# Reading the variance correction to a magnon energy

Take a one-dimensional free-electron half-metal in mean-field theory, a model without the fluctuations that matter in one dimension. All electrons are spin-up, and a spin flip costs the uniform exchange splitting $\Delta$ plus the band-energy change $d_k=\varepsilon_{k+q}-\varepsilon_k$. The magnon energy $\omega$ is where the occupied-state average $\langle\Delta/(\Delta+d_k-\omega)\rangle$ equals 1. Expanding in $1/\Delta$ gives

$$\omega\approx\langle d_k\rangle-\frac{\sigma^2}{\Delta},\qquad \sigma^2=\langle(d_k-\langle d_k\rangle)^2\rangle .$$

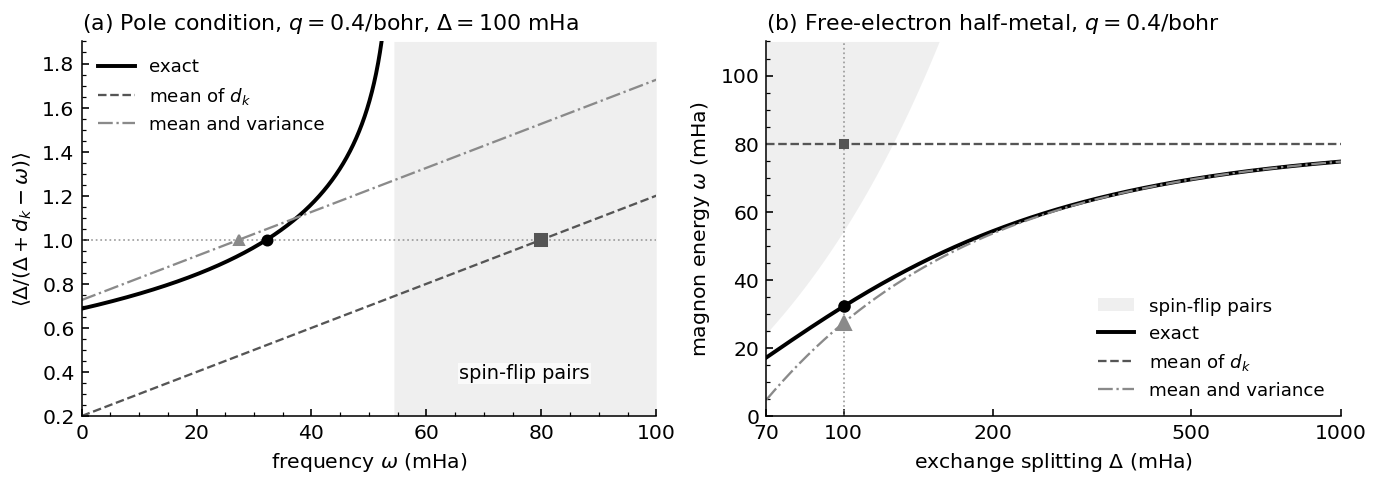

**Problem.** From panel (a), find $\sigma$ and predict where the spin-flip pairs begin. Then estimate the error of the two-term formula, and decide whether the expansion is legitimate at $\Delta=100$ mHa.

**Solution.**

*1. The spread.* With $\omega$ replaced by $\langle d_k\rangle$ in the quadratic term, that term is a constant, $\sigma^2/\Delta^2$. It lifts the dashed line rigidly into the dash-dotted one. At the left axis the lift is about 0.53, so $\sigma^2\approx5300$ mHa² and $\sigma\approx73$ mHa. Both lines have slope $1/\Delta$, so the crossing with 1 moves left by $0.53\,\Delta\approx53$ mHa, from square to triangle.

*2. The pair edge.* For free electrons $d_k$ is linear in $k$, hence uniformly distributed, with half-width $h=\sqrt3\,\sigma\approx126$ mHa. The cheapest spin flip costs $\Delta+\langle d_k\rangle-h$. Take $\langle d_k\rangle$ from the square and compare the result with the left border of the shading. The spread that lowers the magnon also fixes this border. The mean alone puts the magnon among the pairs; the variance brings it out below them.

*3. The error.* For a uniform distribution the average is a logarithm, and the pole condition can be solved:

$$\omega=\Delta+\langle d_k\rangle-h\coth\frac h\Delta
=\langle d_k\rangle-\frac{h^2}{3\Delta}+\frac{h^4}{45\Delta^3}-\dots$$

The first omitted term is $126^4/(45\times100^3)\approx5.6$ mHa, upwards. Compare it with the step from triangle to circle, which is slightly smaller because the next term is negative. Doubling $\Delta$ halves the variance correction but divides this term by eight, to 0.7 mHa. In panel (b), follow the solid and dash-dotted curves from 100 to 200 mHa to see them close up.

*4. Legitimacy.* At the circle, the electrons with the largest $d_k$ have $d_k-\omega\approx1.7\,\Delta$. For them the geometric series inside the average diverges. The series for the pole nevertheless converges, because $x\coth x$ has a convergence radius of $\pi$: the condition is $\Delta>h/\pi\approx40$ mHa, which holds throughout panel (b). Here the expansion is sound for the root, although it fails for part of the integrand.